Dear Marta,

Carbon monoxide striking a nickel contact film in a vacuum chamber can be held in a weakly bound, mobile precursor before it chemisorbs. The sticking readings below were made for this exercise and rounded as data are. From them I infer the two parameters of Kisliuk's law and their errors.

THE READINGS

θ is the fraction of chemisorption sites that are filled, and s is the probability that an incident molecule chemisorbs.

θ = 0.10   s = 0.81
θ = 0.30   s = 0.76
θ = 0.50   s = 0.72
θ = 0.70   s = 0.61
θ = 0.80   s = 0.50
θ = 0.90   s = 0.35

Each s carries an independent error of mean zero and standard deviation σ = 0.01. Two scale errors are shared by all readings. The flux calibration gives s a relative standard error of 0.03. The coverage comes from a separate signal, whose scale has a relative standard error of 0.01. The site density is taken as known.

THE LAW

I assume a fixed temperature, one site per molecule and no loss of chemisorbed molecules. An incident molecule enters the precursor with probability α, whatever lies beneath it. Each site it visits, including the first, is empty with probability 1 − θ, independently of earlier visits.

Over an empty site it chemisorbs with probability p_a, desorbs with probability p_d, or moves on. Over a filled site it desorbs with probability p_f, or moves on. Per visit, the probabilities of chemisorbing and of leaving the precursor by any route are therefore

C = (1 − θ) p_a
E = (1 − θ)(p_a + p_d) + θ p_f.

For E > 0, summing over the number n of earlier visits gives

s = α Σₙ C (1 − E)ⁿ = αC/E, n = 0, 1, 2, …

At θ = 0 this is s₀ = α p_a/(p_a + p_d). Division by s₀ gives

s/s₀ = (1 − θ)/(1 − θ + Kθ), K = p_f/(p_a + p_d).

K compares desorption over a filled site with total exit over an empty one. The four probabilities enter s through s₀ and K alone, so your readings can fix these two combinations but not the four separately.

THE INVERSION

With x = θ/(1 − θ) and y = 1/s, the law is a straight line:

y = a + bx, a = 1/s₀, b = K/s₀.

An error δs changes y by δy = −δs/s² to first order, so yᵢ has variance σ²/wᵢ with wᵢ = sᵢ⁴. I minimise Σ wᵢ(yᵢ − a − bxᵢ)². Define

Sₖ = Σ wᵢxᵢᵏ, Y₀ = Σ wᵢyᵢ, Y₁ = Σ wᵢxᵢyᵢ, D = S₀S₂ − S₁².

Setting the derivatives with respect to a and b to zero gives

a = (S₂Y₀ − S₁Y₁)/D
b = (S₀Y₁ − S₁Y₀)/D.

Your readings yield a = 1.219 and b = 0.1854, hence

s₀ = 1/a = 0.820
K = b/a = 0.152.

The minimum of the weighted sum, divided by σ², is 3.1. Its expected value is 4 to first order, for six readings and two fitted parameters. The scatter about the line is thus no larger than the stated σ leads one to expect.

HOW THE READING ERRORS CARRY THROUGH

The weights contain the readings too, but a change of weight multiplies a residual, which is itself of first order in the errors. To first order the weights can therefore be held fixed:

δa = Σ wᵢ(S₂ − S₁xᵢ) δyᵢ/D
δb = Σ wᵢ(S₀xᵢ − S₁) δyᵢ/D.

Squaring, averaging and using var(yᵢ) = σ²/wᵢ gives

var(a) = σ²S₂/D
var(b) = σ²S₀/D
cov(a, b) = −σ²S₁/D.

The negative covariance means that a line with too high an intercept tends to have too low a slope. From δs₀ = −s₀²δa and δK = s₀(δb − Kδa) it follows that

σ(s₀) = σ s₀² √(S₂/D)
σ(K) = σ s₀ √[(S₀ + 2KS₁ + K²S₂)/D].

These are 0.0074 and 0.0064.

HOW THE SCALE ERRORS CARRY THROUGH

Flux first. If every s must be multiplied by c, every y is divided by c and all weights gain the same factor. Then a and b are both divided by c, so s₀ is multiplied by c and K = b/a stays put. The flux calibration adds 0.0246 to the error budget of s₀ and nothing to that of K.

Coverage is less forgiving. If every θ must be multiplied by 1 + ε, then to first order

δx = εθ/(1 − θ)² = εx(1 + x).

The unchanged y now has to be fitted against x + δx. This shifts the parameters as a change −bδx in y would. Inserting that change in the formulas for δa and δb gives

δa = bεA, A = (S₁S₃ − S₂²)/D
δb = −bεB, B = 1 + (S₀S₃ − S₁S₂)/D

and therefore

δs₀/s₀ = −KAε
δK/K = −(B + KA)ε.

For your coverages B + KA = 7.8: the fit multiplies a relative coverage error by this factor on its way to K. The stated coverage error contributes 0.0118 to K, more than the scatter of the readings does, and 0.0040 to s₀.

THE RESULT

Taking the three sources of error as independent, I add their contributions in quadrature:

s₀ = 0.820 ± 0.026
K = 0.152 ± 0.013.

At K = 1 the law reduces to s = s₀(1 − θ), the result for sticking proportional to the empty area. The inferred K lies below 1 by more than ten standard errors. In this model, a precursor is less likely to leave during a visit to a filled site than during a visit to an empty one, where chemisorption also counts as leaving.

Your readings follow a curve that falls slowly at first and steeply near full coverage, and all of them lie above the straight line for K = 1. Plotted is s against θ, with s₀ = 0.820 for both curves and K = 0.152 for the fitted one.

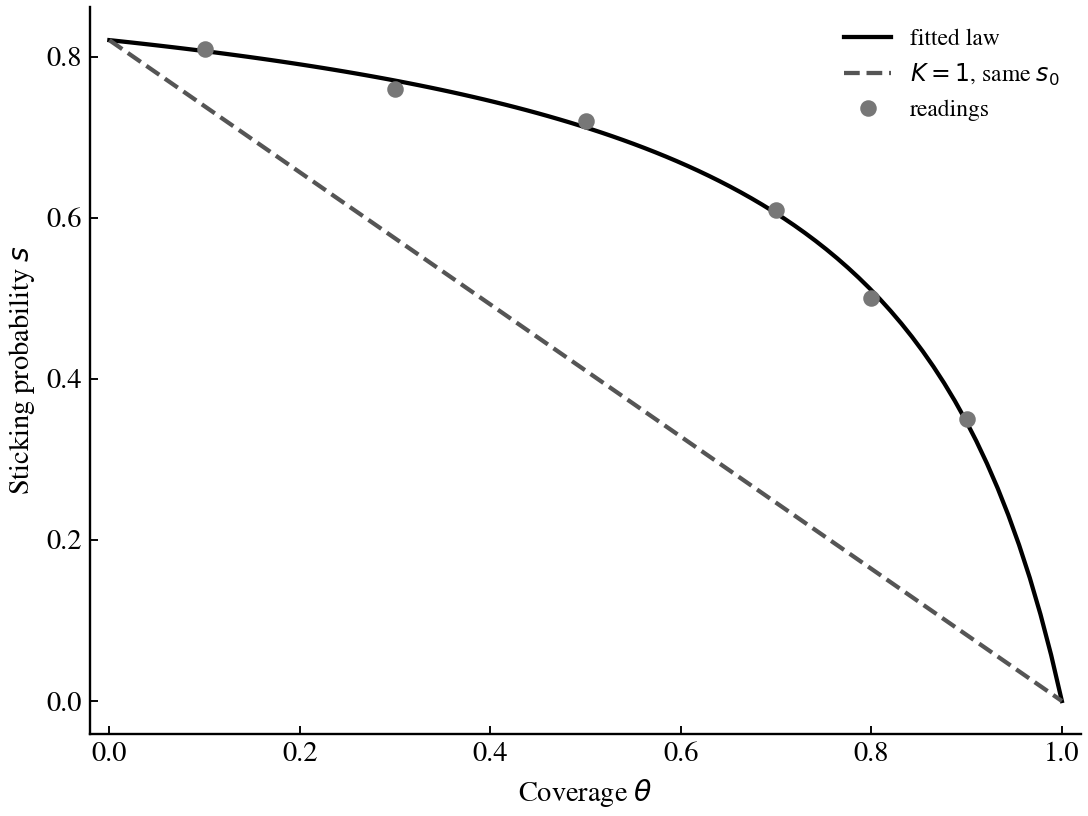

WHAT IT MEANS FOR EXPOSURE

Let m be the number of incident molecules per site since the film was clean. Then dθ/dm = s, and integration of 1/s gives

m = aθ + bg, g = −ln(1 − θ) − θ.

Reaching θ = 0.90 takes m = 1.357. With the same s₀ but K = 1 it would take 2.806.

The reading errors contribute

σ(m) = σ √[(θ²S₂ − 2θgS₁ + g²S₀)/D] = 0.0089,

where the middle term comes from the covariance. The coverage scale shifts m by bε(θA − gB), which contributes 0.0136. If you count the exposure with the same flux calibration, its scale error cancels: the factor that divides the true m also relates it to the reading. The exposure on that gauge is then m = 1.357 ± 0.016.

To sharpen K, improve the coverage scale first. With the present scale error, this two-parameter fit would leave K uncertain by 0.012 even if the readings of s were free of scatter.

Jonas